# Notes: reading $\sigma_Q$ and $l$ out of a Lorenz ratio below $L_0$

**Problem.** A graphene sheet is hole-doped to a net density $n$ = 10¹¹ cm$^{-2}$ and held at 100 K. I have its sheet conductivity $\sigma$, its electronic sheet thermal conductivity $\kappa$ at zero electric current, and its Seebeck coefficient $S$. The readings are made for this exercise and rounded as data are. Uncertainties are one standard deviation, independent of each other, and include the rounding.

| Quantity | Reading | Uncertainty |
|---|---|---|
| $\sigma$ | 2.50 mS | 2 % |
| $\kappa$ | 2.96 nW/K | 5 % |
| $S$ | 94.0 µV/K | 4.00 µV/K |
| $n$ | 10¹¹ cm$^{-2}$ | 3 % |

I want the intrinsic conductivity $\sigma_Q$ and the momentum relaxation length $l$ of a hydrodynamic Dirac fluid that gives these readings, with their uncertainties. The temperature is taken as free of error. So is the Dirac velocity, for which I use an assumed $v$ = 10⁶ m/s.

First, the Lorenz ratio. The readings give $L=\kappa/(\sigma T)$ = 1.18 × 10⁻⁸ V²/K². With $L_0=\pi^2k_B^2/(3e^2)$ this is $L/L_0$ = 0.485, so the sheet sits below $L_0$.

## The forward model

Signs: $e>0$, the charge density is $+ne$, and $\mu$ is the chemical potential of holes measured from the Dirac point. The entropy density is $s$, and the enthalpy density is $H=Ts+\mu n$. Flow is steady and uniform, with velocity $u\ll v$, and the response is linear.

The momentum density is $Hu/v^2$ and relaxes at the rate $v/l$. With $E'=E-\nabla\mu/e$, the force balance is

$$\frac{Hu}{vl}=neE'-s\nabla T .$$

The electric current has a part carried by the flow and a part driven relative to it:

$$J=neu+\sigma_Q X,\qquad X=E'+\frac{\mu}{eT}\nabla T .$$

The energy current is $Hu$, so the heat current is $Q=Hu-\mu J/e$.

*Conductivity.* With $\nabla T=0$ the force balance gives $u=neE'vl/H$, hence

$$\sigma=\sigma_Q+\frac{n^2e^2vl}{H}.$$

*Thermal conductivity.* With $J=0$ I have $Q=Hu$ and $X=-neu/\sigma_Q$. Replacing $E'$ by $X-\mu\nabla T/(eT)$ in the force balance collects the gradient terms into $-(H/T)\nabla T$:

$$u\left(\frac{H}{vl}+\frac{n^2e^2}{\sigma_Q}\right)=-\frac{H}{T}\nabla T
\quad\Rightarrow\quad
\kappa=\frac{Hvl}{T}\,\frac{\sigma_Q}{\sigma}.$$

*Seebeck coefficient.* I define $S=E'/\nabla T$ at $J=0$. The same two equations give

$$S=\frac{s}{ne}-\frac{\sigma_Q}{\sigma}\,\frac{H}{neT}.$$

Dividing $\kappa$ by $\sigma T$ yields the Lorenz ratio

$$L=\frac{L_{DF}}{\left[1+(n/n_0)^2\right]^2},\qquad L_{DF}=\frac{Hvl}{T^2\sigma_Q},\qquad n_0^2=\frac{H\sigma_Q}{e^2vl}.$$

Here $H$, $l$ and $\sigma_Q$ are the values at the density and temperature of the reading. I return to this at the end.

## The enthalpy density

I need $H$ before I can invert anything. As thermodynamic model I take ideal massless Dirac carriers with fourfold spin and valley degeneracy. Let $\eta=\mu/(k_BT)$ and

$$F_j(\eta)=\frac{1}{j!}\int_0^\infty\frac{x^j\,dx}{e^{x-\eta}+1},\qquad N_0=\frac{2}{\pi}\left(\frac{k_BT}{\hbar v}\right)^2 .$$

Holes minus electrons give

$$n=N_0\,[F_1(\eta)-F_1(-\eta)].$$

The energy density of both carrier kinds is $\varepsilon=2N_0k_BT\,[F_2(\eta)+F_2(-\eta)]$. Integrating the pressure by parts with a density of states linear in energy gives $P=\varepsilon/2$. So $H=\varepsilon+P=3P$, or

$$H=3N_0k_BT\,[F_2(\eta)+F_2(-\eta)].$$

Solving the density equation gives $\eta$ = 3.89, and then $H$ = 7.34 × 10⁻⁶ J/m². I shall use the enthalpy per net carrier in thermal units, $h=H/(nk_BT)$ = 5.32.

## Inversion: two roots

Let $y=\sigma_Q/\sigma$, which lies between 0 and 1. The conductivity equation gives

$$vl=\frac{\sigma(1-y)H}{n^2e^2}.$$

I put this into $\kappa T=Hvl\,y$ and obtain

$$y(1-y)=q,\qquad q=\frac{n^2e^2T\kappa}{\sigma H^2}=\frac{L}{h^2}\left(\frac{e}{k_B}\right)^2 .$$

The right-hand side contains readings and $H$, and no fitted quantity. For the data it is $q$ = 0.0564.

Two things follow before I solve. Since $y(1-y)\le 1/4$, the model allows at this density and temperature no Lorenz ratio above

$$L_{\max}=\frac{H^2}{4n^2e^2T^2},$$

which is 2.15 $L_0$. My reading lies below that, so real solutions exist. And there are two of them, $y$ and $1-y$, with identical $\sigma$ and $\kappa$:

| | Lower root | Upper root |
|---|---|---|
| $\sigma_Q/\sigma$ | 0.0600 | 0.940 |
| $\sigma_Q$ (mS) | 0.150 | 2.35 |
| $l$ (nm) | 672 | 42.9 |
| predicted $S$ (µV/K) | 95.4 | −308 |

So conductivity and thermal conductivity at a single density cannot tell a long-lived flow with a small intrinsic part from a short-lived flow with a large one. The last row settles it. For the Seebeck prediction I used $s/(nk_B)=h-\eta$, which turns the formula above into

$$\frac{eS}{k_B}=h-\eta-yh .$$

The two roots predict opposite signs. The reading is positive by more than twenty of its own standard deviations, so I keep the lower root:

$$y=\frac{1-\sqrt{1-4q}}{2},\qquad \sigma_Q=y\sigma,\qquad l=\frac{\sigma(1-y)H}{n^2e^2v}.$$

## How the errors carry through

I work to first order in relative errors, writing $\delta_a$ for $d\ln a$.

**Step 1: the density in $H$.** A change of $n$ at fixed $T$ changes $H$ too. The Gibbs–Duhem relation gives $dP=n\,d\mu$, and $H=3P$, hence

$$b\equiv\left(\frac{\partial\ln H}{\partial\ln n}\right)_T=\frac{3n^2}{H\,(\partial n/\partial\mu)_T},$$

$$\left(\frac{\partial n}{\partial\mu}\right)_T=\frac{N_0}{k_BT}\left[\ln(1+e^{\eta})+\ln(1+e^{-\eta})\right].$$

Here $b$ = 1.32. From the definition of $q$,

$$\delta_q=\delta_\kappa-\delta_\sigma+(2-2b)\,\delta_n .$$

**Step 2: the quadratic.** Differentiating $y(1-y)=q$ gives $(1-2y)\,dy=dq$, so

$$\delta_y=A\,\delta_q,\qquad A=\frac{1-y}{1-2y}.$$

The amplification $A$ diverges as $y\to1/2$, where the two roots merge and $L$ reaches $L_{\max}$. At my root it is 1.07.

**Step 3: the parameters.** From $\sigma_Q=y\sigma$,

$$\delta_{\sigma_Q}=A\,\delta_\kappa+(1-A)\,\delta_\sigma+A(2-2b)\,\delta_n .$$

From $l=\kappa T/(Hvy)$,

$$\delta_l=(1-A)\,\delta_\kappa+A\,\delta_\sigma-\left[b+A(2-2b)\right]\delta_n .$$

The coefficients are:

| | $\delta_\kappa$ | $\delta_\sigma$ | $\delta_n$ |
|---|---|---|---|
| $\sigma_Q$ | 1.07 | −0.0682 | −0.676 |
| $l$ | −0.0682 | 1.07 | −0.640 |

The pattern is worth a note. The thermal reading fixes $\sigma_Q$, the electrical reading fixes $l$, and each cross-coefficient is below a tenth in magnitude. The reason can be read from the quadratic: $\sigma_Q(1-y)=n^2e^2T\kappa/H^2$, and for $y\to0$ the conductivity drops out.

As a check on the algebra I add the two lines. The sum is $\delta_\kappa+\delta_\sigma-b\,\delta_n$, which is what the product $\sigma_Ql=\kappa\sigma T/(Hv)$ requires.

Independent errors add in quadrature:

- $\sigma_Q$: relative uncertainty 5.7 %
- $l$: relative uncertainty 2.9 %

To test the linear step I solve the quadratic again with $\kappa$ raised by its whole uncertainty. Then $\sigma_Q$ rises by 5.36 %, against 5.34 % from the linear formula.

## Using the Seebeck reading as a third equation

So far $S$ has chosen a root. It also gives its own estimate of the same ratio,

$$y_S=1-\frac{\eta+eS/k_B}{h},$$

which comes out as 0.0632, to be compared with 0.0600 from the Lorenz ratio.

For the error I need $\partial\eta/\partial\ln n=bh/3$, which follows from the definition of $b$, and $\partial\ln h/\partial\ln n=b-1$. Then

$$dy_S=-\frac{e\,dS}{k_Bh}+c\,\delta_n,\qquad c=(1-y_S)(b-1)-\frac b3 .$$

The density enters both estimates, so I propagate the difference $D=y_S-y$ as a whole instead of adding two separate uncertainties:

$$dD=-\frac{e\,dS}{k_Bh}-yA(\delta_\kappa-\delta_\sigma)+\left[c-yA(2-2b)\right]\delta_n .$$

I find $D$ = 0.0031 with standard deviation 0.0099. The three readings are therefore consistent within one standard deviation with a two-parameter model.

Separately, the standard deviation of $y$ is 0.0037 from the Lorenz ratio and 0.0097 from the Seebeck coefficient. The Lorenz ratio is the tighter of the two here, so I quote its values and leave $S$ as a check.

## Result

- $\sigma_Q$ = 0.150 mS, with standard deviation 0.009 mS
- $l$ = 672 nm, with standard deviation 19 nm

Putting both back into the forward formulas returns the readings of $\sigma$ and $\kappa$. These are parameters of the model with the assumed $v$ and ideal-gas $H$.

**What the closed formula for $L$ then says.** With these parameters $n_0$ = 2.53 × 10¹⁰ cm$^{-2}$ and $L_{DF}$ = 134 $L_0$. The doping is well above $n_0$, and the squared bracket brings the large $L_{DF}$ down to the measured ratio below $L_0$.

I must not read this $L_{DF}$ as the Lorenz ratio of the same sheet at neutrality. It contains $H$ at the doped density. In the ideal Dirac gas at the same temperature,

$$H(n=0)=6N_0k_BT\,F_2(0),$$

which is 0.111 of the doped value. If $l$ and $\sigma_Q$ kept their inferred values down to $n=0$, the neutral sheet would have $L$ = 14.9 $L_0$, smaller than the doped-state $L_{DF}$ by that same factor. A fit of $L(n)$ from neutrality to this doping therefore has to carry $H(n,T)$ along.

With $H(n,T)$ carried along, the Lorenz ratio drops steeply from its neutral value and then flattens towards the reading, while with $H$ frozen at its doped value it starts far higher and stays above the other curve until the two meet at the density of the reading. Plotted is $L/L_0$ against the net density at 100 K, with $\sigma_Q$ = 0.150 mS and $l$ = 672 nm held fixed in both curves.

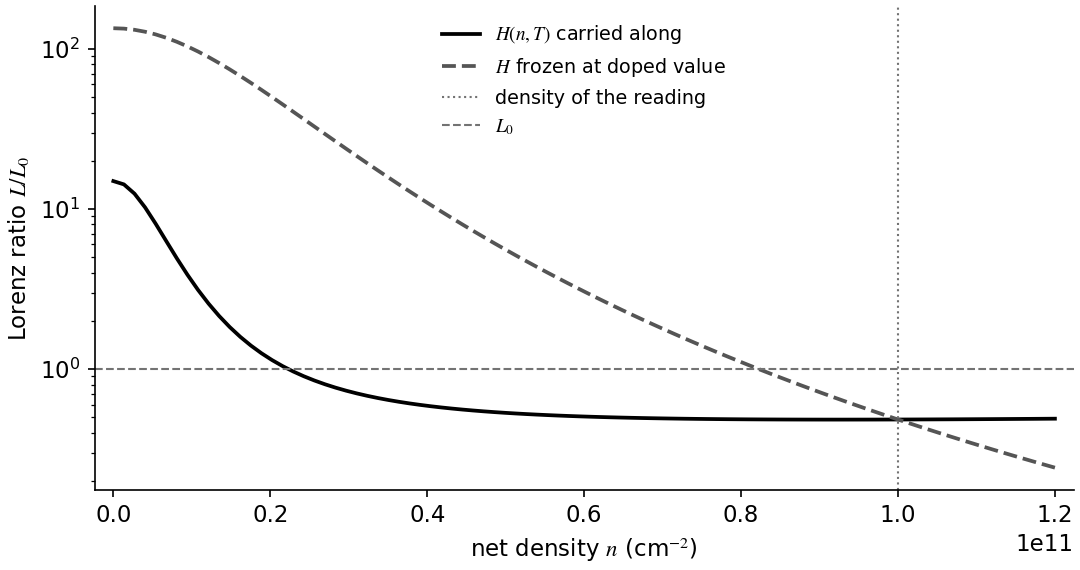

